# An electric potential from a sound speed

In a piezoelectric GaAs crystal without free carriers, let a shear wave travel in the (001) plane with displacement amplitude $a$ along [001], wavenumber $q$ and potential amplitude $\phi_0$. Symmetry keeps this polarisation a normal mode.

With no free charge, $\mathbf D$ has no component along the electric field. The mean stored energy density is therefore $\tfrac14q^2(C_{44}a^2+\varepsilon\phi_0^2)$, with $C_{44}$ the shear stiffness and $\varepsilon$ the permittivity at fixed strain. Equating it to the mean kinetic energy density, $\tfrac14\rho q^2v^2a^2$, gives

$$\rho v^2=C_{44}+\varepsilon\left(\frac{\phi_0}{a}\right)^2 .$$

Along [100] $\phi_0=0$, so the fractional rise in speed above that direction is

$$r\simeq\frac{\varepsilon}{2C_{44}}\left(\frac{\phi_0}{a}\right)^2 .$$

The piezoelectric constant has dropped out.

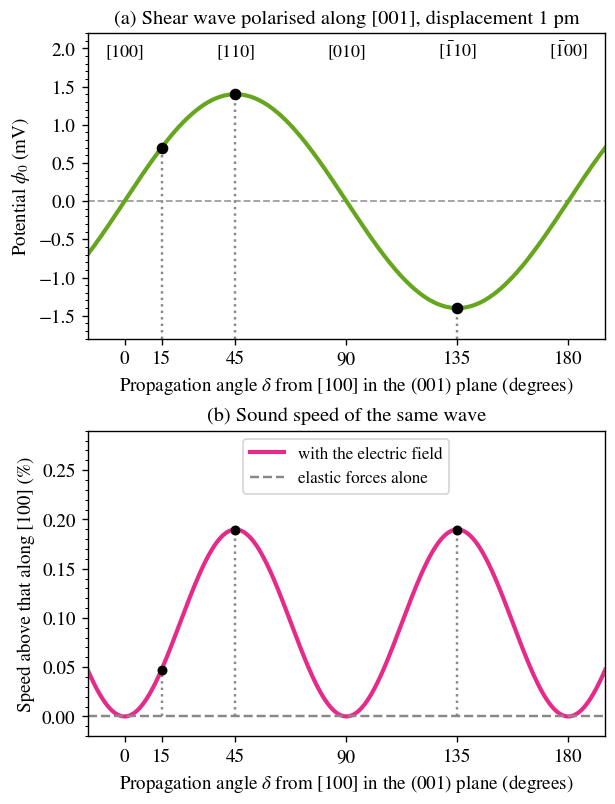

## Test

Both panels are calculated from linear piezoelectricity with typical constants, so they test the algebra. Take the black point at 15° in (a): 0.7 mV for 1 pm. With $\varepsilon=1.14\times10^{-10}$ F/m and $C_{44}=59$ GPa, $r=0.047\,\%$, the height of its partner in (b).

Now compare the 15° and 45° points: their height ratio in (b) must be the square of that in (a). The points at 45° and 135° show what timing the sound leaves undetermined: the sign of $\phi_0$.